\section*{Dose law for the onset of product release from a clean surface}

\paragraph{Statement.}
The first layer of a clean surface holds $N$ atoms per unit area. A constant halogen flux $F$ is switched on at $t=0$. Each atom undergoes $m$ successive first-order halogen additions with rate constants $k_i=c_iF$ and leaves in a product molecule at the last of them. The release rate $J$, the number of molecules leaving the first layer per unit area and unit time, then starts as
\begin{equation}\label{eq:claim}
J(t)=N\,k_1\cdots k_m\,\frac{t^{m-1}}{(m-1)!}\,\bigl[1-\bar k\,t+O(t^2)\bigr],
\qquad \bar k=\frac1m\sum_{i=1}^m k_i .
\end{equation}
The release time $t_r$ of an atom has the mean and variance
\begin{equation}\label{eq:claimmom}
\mathrm{E}[t_r]=\sum_{i=1}^m\frac1{k_i},\qquad
\mathrm{Var}[t_r]=\sum_{i=1}^m\frac1{k_i^2}.
\end{equation}
For fixed cross sections $c_i$, the released amount $Q=\int_0^t J\,dt'$ and the yield $J/F$ depend on flux and time through the dose $Ft$ alone.

\paragraph{1. On ``clean'' and ``first-order'': the premises.}
The statement rests on five premises, which are also its range of validity.
\begin{itemize}
\item[(P1)] The atoms of the first layer are equivalent. Each is in one of the states $i=0,1,\dots,m$, where $i$ counts the additions it has undergone. Clean means that every atom is in state $0$ at $t=0$.
\item[(P2)] The flux $F(t)\ge0$ is the number of halogen particles arriving per unit area and unit time. It is uniform over the surface and piecewise continuous in time. Equations \eqref{eq:claim} and \eqref{eq:claimmom} take it constant and positive.
\item[(P3)] During $dt$ an atom in state $i-1$ passes to state $i$ with probability $c_iF\,dt$, consuming one incident particle. The surface temperature is fixed, and each $c_i$ is a positive constant with the dimension of an area. It is independent of the flux, of the states of neighbouring atoms and of the time already spent in state $i-1$.
\item[(P4)] There are no other transitions. Bound halogen neither desorbs nor moves to another atom, and the product leaves at the instant of the $m$-th addition, so that state $m$ means released.
\item[(P5)] $J$ and $Q$ count the atoms that formed the first layer at $t=0$.
\end{itemize}
We write $C=c_1c_2\cdots c_m$ for the product of the cross sections, $\bar c=\frac1m\sum_i c_i$ for their arithmetic mean, and $c_{\min}$, $c_{\max}$ for the smallest and the largest.

\paragraph{2. On ``successive'': the rate equations.}
Let $P_i(t)$ be the probability that an atom is in state $i$. By (P3) and (P4), state $i$ is fed by step $i$ and drained by step $i+1$. State $0$ has no source and state $m$ has no drain, so
\begin{equation}\label{eq:master}
\begin{aligned}
\dot P_0&=-k_1P_0,\\
\dot P_i&=k_iP_{i-1}-k_{i+1}P_i\qquad(1\le i\le m-1),\\
\dot P_m&=k_mP_{m-1},
\end{aligned}
\end{equation}
with $P_0(0)=1$ and all other $P_i(0)=0$. Each term on the right occurs once with each sign, so $\sum_iP_i=1$ at all times. The released amount and the release rate are
\begin{equation}\label{eq:QJ}
Q=NP_m,\qquad J=\dot Q=Nk_mP_{m-1}.
\end{equation}

\paragraph{3. On $k_i=c_iF$: the halogen balance.}
Step $i$ occurs $Nc_iFP_{i-1}$ times per unit area and unit time, and each occurrence consumes one particle. The fraction of the incident flux taken up by the first layer is therefore
\begin{equation}\label{eq:stick}
S=N\sum_{i=1}^m c_iP_{i-1}\le Nc_{\max},
\end{equation}
where the inequality uses $\sum_iP_i=1$. The product $Nc_i$ is thus the reaction probability of a particle on a layer that is entirely in state $i-1$. The condition $Nc_{\max}\le1$ ensures that the layer consumes no more halogen than arrives.

\paragraph{4. On ``the dose alone''.}
Define the dose, the number of particles that have arrived per unit area, by
\begin{equation}\label{eq:dose}
D(t)=\int_0^tF(t')\,dt',
\end{equation}
which is $Ft$ at constant flux. Let the functions $p_i(D)$ solve
\begin{equation}\label{eq:masterD}
\begin{aligned}
p_0'&=-c_1p_0,\\
p_i'&=c_ip_{i-1}-c_{i+1}p_i\qquad(1\le i\le m-1),\\
p_m'&=c_mp_{m-1},
\end{aligned}
\end{equation}
with $p_0(0)=1$ and all other $p_i(0)=0$; the prime on $p_i$ means $d/dD$. The flux does not appear in this system. By the chain rule the time derivative of $p_i(D(t))$ is $F\,p_i'$, and multiplying \eqref{eq:masterD} by $F$ turns each $c_i$ into $k_i$. Hence $p_i(D(t))$ solves \eqref{eq:master} with the same initial values. A linear initial-value problem has a unique solution, so $P_i(t)=p_i(D(t))$. With $f(D)=p_m'(D)=c_mp_{m-1}(D)$, Eq.~\eqref{eq:QJ} becomes
\begin{equation}\label{eq:doselaw}
Q=N\,p_m(D),\qquad J=N\,F\,f(D).
\end{equation}

This is the dose law. The argument never divides by $F$, so it covers a pulsed or interrupted beam: two flux histories that deliver the same dose leave the layer in the same state. The rate $J$ keeps one explicit factor $F$. Doubling a constant flux compresses the curve $J(t)$ by a factor of two in time and doubles its height, while the curves of $J/F$ against $D$ coincide.

\paragraph{5. Solving the chain one step at a time.}
The first line of \eqref{eq:masterD} gives $p_0=e^{-c_1D}$. For $1\le i\le m-1$, multiplication by the integrating factor $e^{c_{i+1}D}$ gives $(e^{c_{i+1}D}p_i)'=e^{c_{i+1}D}c_ip_{i-1}$. Since $p_i(0)=0$, integration yields
\begin{equation}\label{eq:step}
p_i(D)=\int_0^D c_ip_{i-1}(x)\,e^{-c_{i+1}(D-x)}\,dx .
\end{equation}
Put $f_i=c_ip_{i-1}$, the probability per unit dose that step $i$ occurs, and $g_i(x)=c_ie^{-c_ix}$ for $x\ge0$. Then $f_1=g_1$, and \eqref{eq:step} multiplied by $c_{i+1}$ reads $f_{i+1}=f_i*g_{i+1}$, where $(f_i*g)(D)=\int_0^Df_i(x)\,g(D-x)\,dx$ is the convolution. Induction up to $f_m=f$ gives
\begin{equation}\label{eq:conv}
f=g_1*g_2*\cdots*g_m .
\end{equation}

Each $g_i$ is a normalised exponential density, and a convolution of densities is the density of a sum of independent variables. The dose at which an atom leaves is therefore $D_r=x_1+\dots+x_m$, where the independent waiting doses $x_i$ have the densities $g_i$. Convolution is commutative, so $f$ is unchanged by any permutation of the $c_i$. The release curve consequently cannot tell at which position in the chain the slowest step lies.

\paragraph{6. On the power $m-1$ and the factorial.}
For $m\ge2$, write out \eqref{eq:conv} as an integral over the first $m-1$ waiting doses:
\begin{equation}\label{eq:multi}
f(D)=C\int\exp\Bigl(-\sum_{i=1}^m c_ix_i\Bigr)\,dx_1\cdots dx_{m-1},
\qquad x_m=D-\sum_{i=1}^{m-1}x_i .
\end{equation}
The region of integration is the one in which all $m$ of the $x_i$ are non-negative. Substitute $x_i=Du_i$. The $m-1$ differentials supply the factor $D^{m-1}$, and the region becomes the fixed simplex $u_i\ge0$, $u_1+\dots+u_m=1$.

Let $V_n$ be the volume of the region $u_1,\dots,u_n\ge0$, $u_1+\dots+u_n\le1$. Its slice at fixed $u_n$ is the region of one dimension fewer, scaled in length by $1-u_n$. Therefore
\begin{equation}\label{eq:volume}
V_n=V_{n-1}\int_0^1(1-u)^{n-1}\,du=\frac{V_{n-1}}{n},\qquad V_1=1,
\end{equation}
and $V_n=1/n!$. The integral in \eqref{eq:multi} is thus $D^{m-1}V_{m-1}$ times the average of the integrand. Denoting the uniform average over the simplex by $\langle\cdots\rangle$, we have
\begin{equation}\label{eq:factor}
f(D)=f_{\rm on}(D)\,\bigl\langle e^{-aD}\bigr\rangle,\qquad
f_{\rm on}(D)=\frac{C\,D^{m-1}}{(m-1)!},\qquad
a=\sum_{i=1}^m c_iu_i .
\end{equation}
For $m=1$ the same formula holds with $u_1=1$.

The quantity $a$ is a weighted mean of the cross sections and lies between $c_{\min}$ and $c_{\max}$. The average in \eqref{eq:factor} therefore tends to $1$ as $D\to0$. At constant flux $FC(Ft)^{m-1}=k_1\cdots k_m\,t^{m-1}$, so the leading term of the rate in \eqref{eq:doselaw} is
\begin{equation}\label{eq:onset}
J_{\rm on}=NFf_{\rm on}(Ft)=N\,k_1\cdots k_m\,\frac{t^{m-1}}{(m-1)!}.
\end{equation}
The power is $m-1$ because the last addition is fixed at the time of observation, while each of the other $m-1$ contributes one integration. The factorial is the result of requiring these additions to occur in order.

\paragraph{7. On ``starts as'': how long the power law lasts.}
Exchanging two of the $u_1,\dots,u_m$ is an affine map of the simplex onto itself. It is its own inverse, so its Jacobian has modulus $1$ and it leaves averages unchanged. All $\langle u_i\rangle$ are therefore equal. They add up to $1$, which gives $\langle u_i\rangle=1/m$ and $\langle a\rangle=\bar c$.

The exponential is convex, so Jensen's inequality can be used twice. Applied to the simplex average, it gives $\langle e^{-aD}\rangle\ge e^{-\bar cD}$. Applied at one point of the simplex, with the $u_i$ as weights, it gives $e^{-aD}\le\sum_iu_ie^{-c_iD}$, which we then average. Together,
\begin{equation}\label{eq:bounds}
e^{-\bar cD}\;\le\;\frac{f(D)}{f_{\rm on}(D)}\;\le\;\frac1m\sum_{i=1}^me^{-c_iD}\;\le\;1
\qquad(D>0).
\end{equation}
The lower bound and the sum have the same expansion $1-\bar cD+O(D^2)$, so the ratio enclosed between them has it too. At constant flux $f/f_{\rm on}=J/J_{\rm on}$ and $\bar cD=\bar kt$, which completes the proof of \eqref{eq:claim}.

For a tolerance $0<\varepsilon<1$, the lower bound guarantees $1-\varepsilon\le J/J_{\rm on}\le1$ as long as
\begin{equation}\label{eq:window}
D\le D_\varepsilon=\frac{-\ln(1-\varepsilon)}{\bar c}.
\end{equation}
Since $c_{\max}/m\le\bar c\le c_{\max}$, the fastest step fixes this window to within a factor $m$.

The slope on doubly logarithmic axes follows by differentiating the logarithm of \eqref{eq:factor}. At constant flux,
\begin{equation}\label{eq:slope}
\frac{d\ln J}{d\ln t}=m-1-D\,\frac{\langle a\,e^{-aD}\rangle}{\langle e^{-aD}\rangle}.
\end{equation}
The last fraction is a weighted mean of $a$, so the slope lies between $m-1-c_{\max}D$ and $m-1-c_{\min}D$. At any positive dose it is smaller than $m-1$, and it approaches $m-1$ as $D\to0$.

\paragraph{8. Rate and amount have different exponents.}
Integrating $f=f_{\rm on}\,[1-\bar cD+O(D^2)]$ term by term gives
\begin{equation}\label{eq:amount}
Q=N\,\frac{C\,D^m}{m!}\Bigl[1-\frac{m}{m+1}\,\bar cD+O(D^2)\Bigr].
\end{equation}
The accumulated product thus starts with the power $m$. Integrating the inequality $f\le f_{\rm on}$ instead, and using the inequality of the arithmetic and geometric means, $C\le\bar c^{\,m}$, gives
\begin{equation}\label{eq:amountbound}
\frac QN\le\frac{C\,D^m}{m!}\le\frac{(\bar cD)^m}{m!}.
\end{equation}
Within the window \eqref{eq:window} the released fraction of the layer is therefore at most $[-\ln(1-\varepsilon)]^m/m!$, whatever the cross sections are.

\paragraph{9. On the mean and the variance.}
Define the Laplace transform $\tilde f(z)=\int_0^\infty e^{-zD}f(D)\,dD$. The transform of $g_i$ is $c_i/(c_i+z)$ for $z>-c_i$. By the convolution theorem, \eqref{eq:conv} becomes
\begin{equation}\label{eq:laplace}
\tilde f(z)=\prod_{i=1}^m\frac{c_i}{c_i+z},\qquad z>-c_{\min}.
\end{equation}
At $z=0$ this equals $1$, so the whole first layer is released as the dose grows without bound.

The point $z=0$ lies inside the range of convergence, so we may differentiate under the integral there. This gives $\tilde f'(0)=-\mathrm{E}[D_r]$ and $\tilde f''(0)=\mathrm{E}[D_r^2]$. For $L=\ln\tilde f$ it follows that $L'(0)=-\mathrm{E}[D_r]$ and $L''(0)=\mathrm{E}[D_r^2]-\mathrm{E}[D_r]^2$. From \eqref{eq:laplace}, on the other hand, $L'(z)=-\sum_i(c_i+z)^{-1}$ and $L''(z)=\sum_i(c_i+z)^{-2}$. Hence
\begin{equation}\label{eq:moments}
\mu\equiv\mathrm{E}[D_r]=\sum_{i=1}^m\frac1{c_i},\qquad
\sigma^2\equiv\mathrm{Var}[D_r]=\sum_{i=1}^m\frac1{c_i^2}.
\end{equation}
Neither moment contains the flux. At constant flux $t_r=D_r/F$, so the release time has mean $\mu/F$ and variance $\sigma^2/F^2$. These are the two sums in \eqref{eq:claimmom}.

The square $\mu^2$ consists of $\sigma^2$ and non-negative cross terms, and the Cauchy--Schwarz inequality gives $\mu^2\le m\sigma^2$. Thus
\begin{equation}\label{eq:count}
1\le\frac{\mu^2}{\sigma^2}\le m,
\end{equation}
with equality on the right precisely when all $c_i$ are equal. The squared ratio of the mean to the standard deviation of the release curve is a lower bound on the number of steps.

The Cauchy--Schwarz inequality also gives $(\sum_ic_i)(\sum_i1/c_i)\ge m^2$, that is, $\bar c\mu\ge m$. Combined with \eqref{eq:window}, this shows that $D_\varepsilon$ is at most the fraction $-\ln(1-\varepsilon)/m$ of the mean release dose.

\paragraph{10. The whole release curve.}
If the $c_i$ are all different, \eqref{eq:laplace} has simple poles at $z=-c_i$ and vanishes at infinity. Its partial-fraction expansion is $\tilde f=\sum_iw_ic_i/(c_i+z)$. Multiplying by $c_i+z$ and setting $z=-c_i$ gives the weights, and inverting term by term gives the curve:
\begin{equation}\label{eq:full}
w_i=\prod_{j\ne i}\frac{c_j}{c_j-c_i},\qquad
f(D)=\sum_{i=1}^mw_ic_ie^{-c_iD},\qquad
\frac QN=1-\sum_{i=1}^mw_ie^{-c_iD}.
\end{equation}
The last expression is the integral of $f$ from $0$ to $D$, with $\sum_iw_i=\tilde f(0)=1$.

Expanding the exponentials and comparing powers of $D$ with \eqref{eq:factor} shows how a sum of exponentials produces a power law. The sums $\sum_iw_ic_i^n$ vanish for $1\le n\le m-1$, and the first one that survives is $\sum_iw_ic_i^m=(-1)^{m-1}C$.

If some cross sections coincide, \eqref{eq:factor} still applies, because its derivation contains no differences $c_j-c_i$. When all of them equal $c$, we have $a=c$ throughout the simplex, so
\begin{equation}\label{eq:equal}
f(D)=\frac{c^mD^{m-1}}{(m-1)!}\,e^{-cD},
\end{equation}
and the two exponential bounds in \eqref{eq:bounds} coincide with $f/f_{\rm on}$.

\paragraph{11. On ``from the first layer''.}
To count deeper layers, replace (P5) by the following premise. Beneath each first-layer atom lies a column of atoms, and each of them starts the same chain, in state $0$, when the atom above it leaves. An atom of layer $n$ is then released at the end of a chain of $nm$ steps whose cross sections have the product $C^n$. By \eqref{eq:bounds}, applied to that longer chain, its release density obeys $f^{[n]}\le C^nD^{nm-1}/(nm-1)!$.

The ratio $(nm-1)!/(m-1)!$ is a product of $n-1$ blocks of $m$ consecutive integers, and each block is at least as large as the first, $(2m-1)!/(m-1)!$. Summing the resulting geometric series gives
\begin{equation}\label{eq:deep}
\frac1{f_{\rm on}}\sum_{n\ge2}f^{[n]}\le\frac q{1-q},\qquad
q=\frac{(m-1)!}{(2m-1)!}\,C\,D^m<1 .
\end{equation}
The deeper layers add a relative contribution of order $D^m$. They leave the leading term of \eqref{eq:claim} unchanged, and for $m\ge2$ its first correction as well. Every step is still proportional to $F$, so the argument of comment 4 applies to the total yield too. The moments \eqref{eq:moments} belong to the first layer; the same sums over the longer chain give the mean $n\mu$ and the variance $n\sigma^2$ for layer $n$.

\paragraph{12. Why the premise of immediate release is needed.}
Keep (P5), but change (P4) so that the finished molecule stays on the surface and desorbs with a first-order rate constant $k_d$ independent of the flux. At constant $F$ this is a chain of $m+1$ steps with $c_{m+1}=k_d/F$. Equations \eqref{eq:onset} and \eqref{eq:moments}, applied to it, give
\begin{equation}\label{eq:thermal}
J_{\rm on}=N\,k_1\cdots k_m\,k_d\,\frac{t^m}{m!},\qquad
\mathrm{E}[D_r]=\mu+\frac F{k_d}.
\end{equation}
The onset exponent rises by one, and the mean release dose now grows linearly with the flux. The exponent therefore counts all successive first-order steps, whether or not they consume halogen. The dose law needs the additional property that every rate constant is proportional to $F$.

\paragraph{13. Illustration: SiF$_4$ from clean Si(100).}
A beam of fluorine atoms with flux $F=10\ \mathrm{nm^{-2}\,s^{-1}}$ strikes clean Si(100) at 300 K. We represent the surface by a model that obeys (P1)--(P5), in which each silicon atom takes up four fluorine atoms one at a time and leaves as SiF$_4$, so that $m=4$. The model has an assumed site density $N=7\ \mathrm{nm^{-2}}$ and assumed cross sections $c_1,\dots,c_4$ of 0.10, 0.05, 0.02 and 0.01 nm$^2$ at this temperature. All numbers below are results of this model.

The largest reaction probability is $Nc_{\max}=0.70$, which satisfies the condition of comment 3. The rate constants are 1.0, 0.50, 0.20 and 0.10 s$^{-1}$, and \eqref{eq:onset} gives a cubic onset,
\begin{equation}\label{eq:numonset}
J_{\rm on}=A\,t^3,\qquad
A=\frac{Nk_1k_2k_3k_4}{6}=0.0117\ \mathrm{nm^{-2}\,s^{-4}} .
\end{equation}
The weights $w_1,\dots,w_4$ in \eqref{eq:full} are $-0.02778$, $0.3333$, $-2.083$ and $2.778$. The table compares the full rate with the onset law and with the two exponential bounds in \eqref{eq:bounds}, which enclose the ratio $J/J_{\rm on}$ in every row.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ & $D$ & $J_{\rm on}$ & $J$ & lower & $J/J_{\rm on}$ & upper\\
(s) & (nm$^{-2}$) & (nm$^{-2}$\,s$^{-1}$) & (nm$^{-2}$\,s$^{-1}$) & bound & & bound\\
\hline
0.5 & 5 & 0.00146 & 0.00117 & 0.799 & 0.801 & 0.810\\
1 & 10 & 0.0117 & 0.00753 & 0.638 & 0.645 & 0.674\\
2 & 20 & 0.0933 & 0.0398 & 0.407 & 0.426 & 0.498\\
5 & 50 & 1.46 & 0.201 & 0.105 & 0.138 & 0.266\\
10 & 100 & 11.7 & 0.328 & 0.0111 & 0.0282 & 0.127\\
\hline
\end{tabular}
\end{center}

With $\bar c=0.045\ \mathrm{nm^2}$ and a tolerance $\varepsilon=0.1$, the window \eqref{eq:window} extends to $D_\varepsilon=2.34\ \mathrm{nm^{-2}}$, which is reached after 0.234 s. By then 1.15 of every million first-layer atoms have left, below the bound of 5.13 per million from \eqref{eq:amountbound}. At $t=2$ s the logarithmic slope \eqref{eq:slope} has fallen from $3$ to 2.19. At that time the bound \eqref{eq:deep} on the release from deeper layers, under the column premise of comment 11, is 0.0191 percent of $J_{\rm on}$.

The mean release dose is $\mu=180\ \mathrm{nm^{-2}}$, or 25.7 incident fluorine atoms per first-layer silicon atom, and the standard deviation is $\sigma=114\ \mathrm{nm^{-2}}$. The ratio $\mu^2/\sigma^2=2.49$ lies between $1$ and $4$, as \eqref{eq:count} requires. At the given flux the mean release time is 18 s and its standard deviation is 11.4 s. At twice the flux these become 9 s and 5.70 s, and the coefficient $A$ is $2^4$ times as large. At either flux, 59.8 percent of the first layer has left as SiF$_4$ when the dose reaches $\mu$.

The time $t$ since the beam was switched on is varied in the figure, which shows on doubly logarithmic axes the full rate $J$, the onset law $J_{\rm on}=At^3$ and the two bounds \eqref{eq:bounds} multiplied by $J_{\rm on}$, at the fixed flux $F=10\ \mathrm{nm^{-2}\,s^{-1}}$ and with the site density and cross sections assumed above. All four curves start together with slope $3$. The full rate then falls below the onset law, stays between the two bounds, and passes its maximum before the mean release time $\mu/F=18$ s, which the vertical line marks.

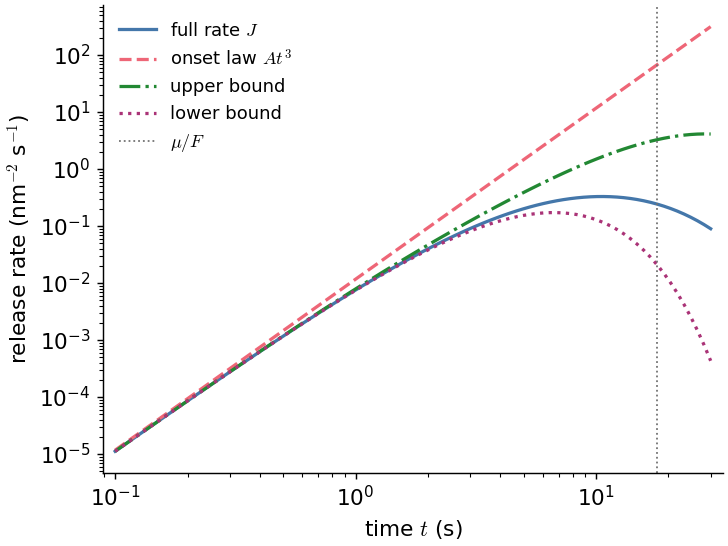

